\noindent\textbf{Student.} For an ideal gas of $N$ molecules at constant pressure I get $\langle V\rangle=(N+1)kT/P$ when I integrate over the volume with $dV$, and $\langle V\rangle=NkT/P$ when I integrate with $dV/V$. Surely one of the two is a mistake.

\medskip\noindent\textbf{Lecturer.} They are averages over two different distributions, and both follow from the same premises. Take $N\ge 2$ identical rigid molecules, obeying classical statistical mechanics, in a periodic cubic box of volume $V=L^3$. The temperature $T$ and the imposed pressure $P$ are positive, $k$ is Boltzmann's constant, and $\beta=1/(kT)$. Write the centre of mass of molecule $i$ as $\mathbf r_i=L\mathbf s_i$, with $\mathbf s_i$ in the unit cube, and let $x$ denote all the $\mathbf s_i$ together with all the orientations. The domain of $x$ is then independent of $V$. Each $d^3r_i$ equals $V\,d^3s_i$, so the canonical partition function is
\begin{equation}
Q(V)=C\,V^N\int dx\;e^{-\beta U(x,V)},
\label{eq:Q}
\end{equation}
where $U$ is the potential energy and $C$ collects the momentum integrals and other factors independent of $V$.

I make three assumptions about $U$. It is bounded below by a constant $U_0$, for all $x$ and $V$. For almost every $x$ it is continuously differentiable in $V$ on $0<V<\infty$. Finally, it is regular enough that the averages we use converge absolutely and that \eqref{eq:Q} may be differentiated under the integral sign.

\medskip\noindent\textbf{Student.} Why $V^N$? With diatomic molecules there are $2N$ atoms.

\medskip\noindent\textbf{Lecturer.} The power counts the position vectors that are scaled. Our volume change moves the centres of mass and leaves bond lengths and orientations fixed, so $N$ is the number of molecules.

To fix the pressure, weight each volume by $e^{-\beta PV}Q(V)$ and add up the volumes. Adding over a continuous variable requires a measure. I take $dV/V^a$, so that $a=0$ is your first choice and $a=1$ your second. The weight with respect to $dV\,dx$ is
\begin{equation}
w_a(x,V)=V^{N-a}\,e^{-\beta[PV+U(x,V)]},
\label{eq:w}
\end{equation}
and the average of a quantity $A(x,V)$ is
\begin{equation}
\langle A\rangle_a=\frac{1}{\Delta_a}\int_0^\infty dV\int dx\;A\,w_a,
\qquad
\Delta_a=\int_0^\infty dV\int dx\;w_a .
\label{eq:avg}
\end{equation}
The constant $C$ cancels from this ratio, as does any constant reference volume inserted to make the partition function dimensionless.

\medskip\noindent\textbf{Student.} But the $1/V$ makes it dimensionless too. Why should that not cancel as well?

\medskip\noindent\textbf{Lecturer.} Because $V$ is an integration variable and cannot be taken outside the integral. From $w_1=w_0/V$ we get
\begin{equation}
\langle A\rangle_1=\frac{\langle A/V\rangle_0}{\langle 1/V\rangle_0},
\qquad\text{in particular}\qquad
\langle V\rangle_1=\frac{1}{\langle 1/V\rangle_0}.
\label{eq:reweight}
\end{equation}
The Cauchy--Schwarz inequality, applied to $V^{1/2}$ and $V^{-1/2}$, gives $\langle V\rangle_0\langle 1/V\rangle_0>1$, strictly because $V$ fluctuates. Hence $\langle V\rangle_1<\langle V\rangle_0$ for every potential that meets our premises.

For the ideal gas we can find the size of the difference. Set $U=0$ and define
\begin{equation}
v=\frac{kT}{P},\qquad n=N+1-a .
\label{eq:vn}
\end{equation}
The integral over $x$ is now a constant, and the weight is $V^{n-1}e^{-V/v}$. Substituting $y=V/v$ shows that its integral over $V$ is $\Gamma(n)\,v^n$. The normalised density of the volume is therefore a gamma distribution of shape $n$ and scale $v$:
\begin{equation}
p_a(V)=\frac{V^{n-1}e^{-V/v}}{\Gamma(n)\,v^n}.
\label{eq:gamma}
\end{equation}
The same substitution gives its moments,
\begin{equation}
\langle V^m\rangle_a=v^m\,\frac{\Gamma(n+m)}{\Gamma(n)},\qquad n+m>0 .
\label{eq:moments}
\end{equation}
With $\Gamma(n+1)=n\Gamma(n)$, the cases $m=1$, $2$ and $-1$ are $nv$, $n(n+1)v^2$ and $1/[(n-1)v]$. The variance is $n(n+1)v^2-n^2v^2=nv^2$. Thus the measure $dV$ gives
\begin{equation}
\langle V\rangle_0=(N+1)\frac{kT}{P},\qquad
\mathrm{var}_0\,V=(N+1)\left(\frac{kT}{P}\right)^2,
\label{eq:ideal0}
\end{equation}
and the measure $dV/V$ gives
\begin{equation}
\langle V\rangle_1=N\frac{kT}{P},\qquad
\mathrm{var}_1\,V=N\left(\frac{kT}{P}\right)^2 .
\label{eq:ideal1}
\end{equation}

\medskip\noindent\textbf{Student.} Then $dV/V$ wins. It reproduces the ideal gas law, and $dV$ does not.

\medskip\noindent\textbf{Lecturer.} The ideal gas law relates a given volume to the pressure that the gas exerts in that volume, whereas $P$ is imposed from outside. We need the pressure of the molecules themselves. Define the instantaneous internal pressure as
\begin{equation}
P_{\mathrm{int}}(x,V)=\frac{NkT}{V}-\left(\frac{\partial U}{\partial V}\right)_x .
\label{eq:Pint}
\end{equation}
Differentiating \eqref{eq:Q} gives
\begin{equation}
kT\,\frac{\partial\ln Q}{\partial V}
=\frac{\int dx\;P_{\mathrm{int}}\,e^{-\beta U}}{\int dx\;e^{-\beta U}},
\label{eq:canonical}
\end{equation}
so the mean of $P_{\mathrm{int}}$ at fixed volume is the canonical pressure. For $U=0$ we have $P_{\mathrm{int}}V=NkT$ in every configuration, whichever measure is used. Your criterion concerns the product $P\langle V\rangle$, and we have yet to relate that to $\langle P_{\mathrm{int}}V\rangle$.

Restore the interactions. The logarithmic derivative of \eqref{eq:w} at fixed $x$ is
\begin{equation}
\frac{\partial\ln w_a}{\partial V}
=\frac{N-a}{V}-\beta P-\beta\frac{\partial U}{\partial V}
=\beta\,(P_{\mathrm{int}}-P)-\frac{a}{V}.
\label{eq:logder}
\end{equation}
For $m=0$ or $m=1$ the product rule then gives
\begin{equation}
\frac{\partial}{\partial V}\left(V^m w_a\right)
=\left[\beta V^m(P_{\mathrm{int}}-P)+(m-a)V^{m-1}\right]w_a .
\label{eq:total}
\end{equation}
Integrate this over $V$ and $x$ and divide by $\Delta_a$; absolute convergence lets us do the $V$ integral first. The left side becomes the difference between the values of $V^m w_a$ at the two ends, which is zero. What remains is
\begin{equation}
\left\langle V^m(P_{\mathrm{int}}-P)\right\rangle_a
=(a-m)\,kT\left\langle V^{m-1}\right\rangle_a .
\label{eq:master}
\end{equation}

\medskip\noindent\textbf{Student.} You dropped the end values without proof. Attractive forces could pile up weight at small volumes.

\medskip\noindent\textbf{Lecturer.} The lower bound on $U$ controls that. It gives
\begin{equation}
0\le V^m w_a\le e^{-\beta U_0}\,V^{N-a+m}\,e^{-\beta PV}.
\label{eq:bound}
\end{equation}
Since $N\ge2$, the exponent $N-a+m$ is at least $1$, and the right side vanishes as $V\to0$. Since $P>0$, it also vanishes as $V\to\infty$. If you instead confine the volume to a finite interval $V_-\le V\le V_+$, the end values survive, and the same integration gives
\begin{equation}
\left\langle V^m(P_{\mathrm{int}}-P)\right\rangle_a
=(a-m)\,kT\left\langle V^{m-1}\right\rangle_a
+kT\,\Big[V^m p(V)\Big]_{V_-}^{V_+},
\label{eq:cut}
\end{equation}
where the averages and the volume density $p(V)$ are normalised on that interval.

Keep the full range, and put $m=0$ and $m=1$ in \eqref{eq:master}. For the measure $dV$ the results are
\begin{equation}
\boxed{\;\langle P_{\mathrm{int}}\rangle_0=P,\qquad
\langle P_{\mathrm{int}}V\rangle_0=P\langle V\rangle_0-kT.\;}
\label{eq:id0}
\end{equation}
For the measure $dV/V$ they are
\begin{equation}
\boxed{\;\langle P_{\mathrm{int}}\rangle_1=P+kT\left\langle\frac1V\right\rangle_1,\qquad
\langle P_{\mathrm{int}}V\rangle_1=P\langle V\rangle_1.\;}
\label{eq:id1}
\end{equation}
These hold for each $N\ge2$ and each $U$ that meets the three assumptions. So $dV/V$ satisfies your criterion at the price of a mean internal pressure above the imposed one.

\medskip\noindent\textbf{Student.} The two statements in \eqref{eq:id0} look contradictory. If the mean of $P_{\mathrm{int}}$ is $P$, the mean of $P_{\mathrm{int}}V$ ought to be $P\langle V\rangle_0$.

\medskip\noindent\textbf{Lecturer.} That would require $P_{\mathrm{int}}$ and $V$ to be uncorrelated. Multiply the first identity by $\langle V\rangle_0$ and subtract it from the second:
\begin{equation}
\langle P_{\mathrm{int}}V\rangle_0-\langle P_{\mathrm{int}}\rangle_0\langle V\rangle_0=-kT .
\label{eq:cov}
\end{equation}
The internal pressure is anticorrelated with the volume, and the covariance depends on neither $N$ nor $U$.

The ideal gas checks all four identities. The moment $m=-1$ of \eqref{eq:moments} gives
\begin{equation}
\langle P_{\mathrm{int}}\rangle_a=\frac{NkT}{(n-1)\,v}=\frac{N}{N-a}\,P .
\label{eq:Pideal}
\end{equation}
For $a=0$ this is $P$. For $a=1$ it is $P+P/(N-1)$, and the excess equals $kT\langle 1/V\rangle_1$, as \eqref{eq:id1} demands. The product $P_{\mathrm{int}}V$ is $NkT$, which equals $P\langle V\rangle_0-kT$ by \eqref{eq:ideal0} and $P\langle V\rangle_1$ by \eqref{eq:ideal1}.

\medskip\noindent\textbf{Student.} I could rescue $dV/V$ by redefining the internal pressure, with $N-1$ in place of $N$ in \eqref{eq:Pint}.

\medskip\noindent\textbf{Lecturer.} Your new quantity is $P'=P_{\mathrm{int}}-kT/V$. Inserting it in \eqref{eq:id1} gives $\langle P'\rangle_1=P$, as you intend, but also $\langle P'V\rangle_1=P\langle V\rangle_1-kT$. The term $-kT$ has come back, and by \eqref{eq:canonical} the mean of $P'$ at fixed volume is no longer the canonical pressure.

\medskip\noindent\textbf{Student.} Still, a gas under a piston has a definite mean volume. That should decide between the measures.

\medskip\noindent\textbf{Lecturer.} It decides once you say which volume you mean. Put the ideal gas in a cylinder closed by a classical piston, with hard walls acting on the centres of mass. Load the piston with a constant force equal to $P$ times its area, so that its potential energy is $PV$. Its height is a Cartesian coordinate proportional to $V$, so the canonical distribution of gas and piston has the measure $dV$. Let $u_i$ be the volume of the cylinder below the centre of molecule $i$. The joint weight is $e^{-V/v}\,du_1\cdots du_N\,dV$ with $0<u_i<V$. Integrating out the $u_i$ leaves $V^Ne^{-V/v}$, which is \eqref{eq:gamma} with $a=0$.

Now define the volume by the topmost molecule instead, $W=\max_i u_i$. The region in which every $u_i$ is below $W$ has measure $W^N$, so the maximum lies in $dW$ with measure $NW^{N-1}dW$. Introduce the empty gap $G=V-W\ge0$. The change from $(W,V)$ to $(W,G)$ has unit Jacobian, and the weight becomes
\begin{equation}
\left(NW^{N-1}e^{-W/v}\,dW\right)\left(e^{-G/v}\,dG\right).
\label{eq:gap}
\end{equation}
It factorises, so $W$ and $G$ are independent. The variable $W$ follows \eqref{eq:gamma} with $a=1$, while $G$ is exponentially distributed with mean $v$ and variance $v^2$. The same ideal gas thus realises both distributions, and the gap under the piston supplies the differences between \eqref{eq:ideal0} and \eqref{eq:ideal1}.

\medskip\noindent\textbf{Student.} My Monte Carlo box has no piston. I take random steps in $\ln V$, so I suppose I am sampling $dV/V$.

\medskip\noindent\textbf{Lecturer.} That depends on your acceptance rule as well. Propose $V\to V'$ at fixed $x$ with probability density $g(V'|V)$, and reject any proposal with $V'\le0$. The Metropolis--Hastings rule satisfies detailed balance for $w_a$ by accepting with probability
\begin{equation}
\mathrm{acc}=\min\left\{1,\;
\frac{w_a(x,V')\,g(V|V')}{w_a(x,V)\,g(V'|V)}\right\}.
\label{eq:MH}
\end{equation}
For a symmetric step in $V$ the ratio $g(V|V')/g(V'|V)$ is $1$. For a step in $\ln V$ drawn from an even density $\phi$, we have $g(V'|V)=\phi(\ln V'-\ln V)/V'$, and the ratio is $V'/V$. Write it as $(V'/V)^b$, with $b=0$ for steps in $V$ and $b=1$ for steps in $\ln V$. Inserting \eqref{eq:w} gives
\begin{equation}
\mathrm{acc}=\min\left\{1,\;\left(\frac{V'}{V}\right)^{K}
e^{-\beta[P(V'-V)+U(x,V')-U(x,V)]}\right\},
\qquad K=N-a+b .
\label{eq:acc}
\end{equation}
Assume that the moves in $x$ preserve the same weight and that the whole chain is ergodic. Its long-run averages are then those of \eqref{eq:avg} with $a=N+b-K$. Steps in $\ln V$ sample $dV$ if you use $K=N+1$, and $dV/V$ if you use $K=N$. Steps in $V$ sample $dV$ if you use $K=N$.

\medskip\noindent\textbf{Student.} Would I notice a wrong exponent, given how much the volume fluctuates?

\medskip\noindent\textbf{Lecturer.} Switch off the interactions and compare the shift with the statistical error. The two mean volumes differ by $v$, a fraction $1/N$ of $\langle V\rangle_1$. With the measure $dV$, the mean of $M$ independent volume samples has standard error $v\sqrt{(N+1)/M}$, by \eqref{eq:ideal0}. The shift equals $z$ such standard errors when
\begin{equation}
M=z^2\,(N+1).
\label{eq:samples}
\end{equation}

\medskip\noindent\textbf{Student.} Then take 10 molecules of N$_2$ at 1 bar and 300 K.

\medskip\noindent\textbf{Lecturer.} As an assumed model, treat them as rigid and non-interacting; the numbers are those of this model. The mass and the moment of inertia sit in $C$ and have cancelled. The thermal energy $kT$ is 25.9 meV, and the volume scale $v$ is 41.4 nm$^3$. Equations \eqref{eq:ideal0}, \eqref{eq:ideal1} and \eqref{eq:Pideal} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Measure $dV$ & Measure $dV/V$\\
\hline
$\langle V\rangle$ (nm$^3$) & 455.6 & 414.2\\
$\sqrt{\mathrm{var}\,V}$ (nm$^3$) & 137.4 & 131.0\\
$\langle P_{\mathrm{int}}\rangle$ (bar) & 1.000 & 1.111\\
$\langle P_{\mathrm{int}}V\rangle$ (meV) & 258.5 & 258.5\\
$P\langle V\rangle$ (meV) & 284.4 & 258.5\\
\hline
\end{tabular}
\end{center}

With $dV$, the mean internal pressure equals the imposed pressure, and $\langle P_{\mathrm{int}}V\rangle$ falls short of $P\langle V\rangle$ by 25.9 meV, which is $kT$. With $dV/V$, those two products agree, but the mean internal pressure exceeds the imposed one by 11.1\%. The mean volume is 10.0\% larger with $dV$ than with $dV/V$. That shift is 0.30 of the standard deviation of the volume under $dV$, and by \eqref{eq:samples} it amounts to 5 standard errors after 275 independent samples.

The plot below shows the volume density \eqref{eq:gamma} for both measures, with the two means marked, for these 10 non-interacting molecules at 1 bar and 300 K. The curves cross at $V=\langle V\rangle_1$, above which $dV$ gives the greater density and below which $dV/V$ does. The means are only $v=$ 41.4 nm$^3$ apart, well within the width of either distribution, which is why you need many samples to tell the measures apart.

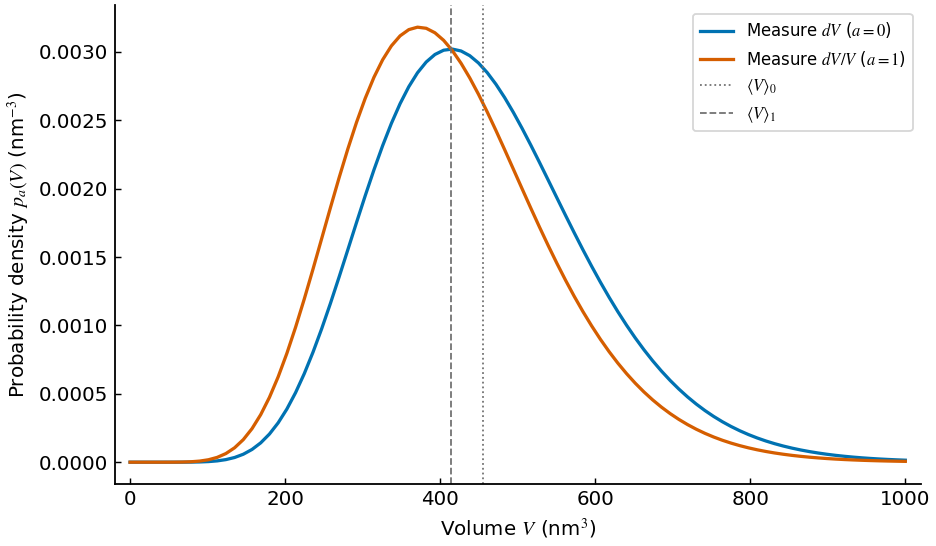

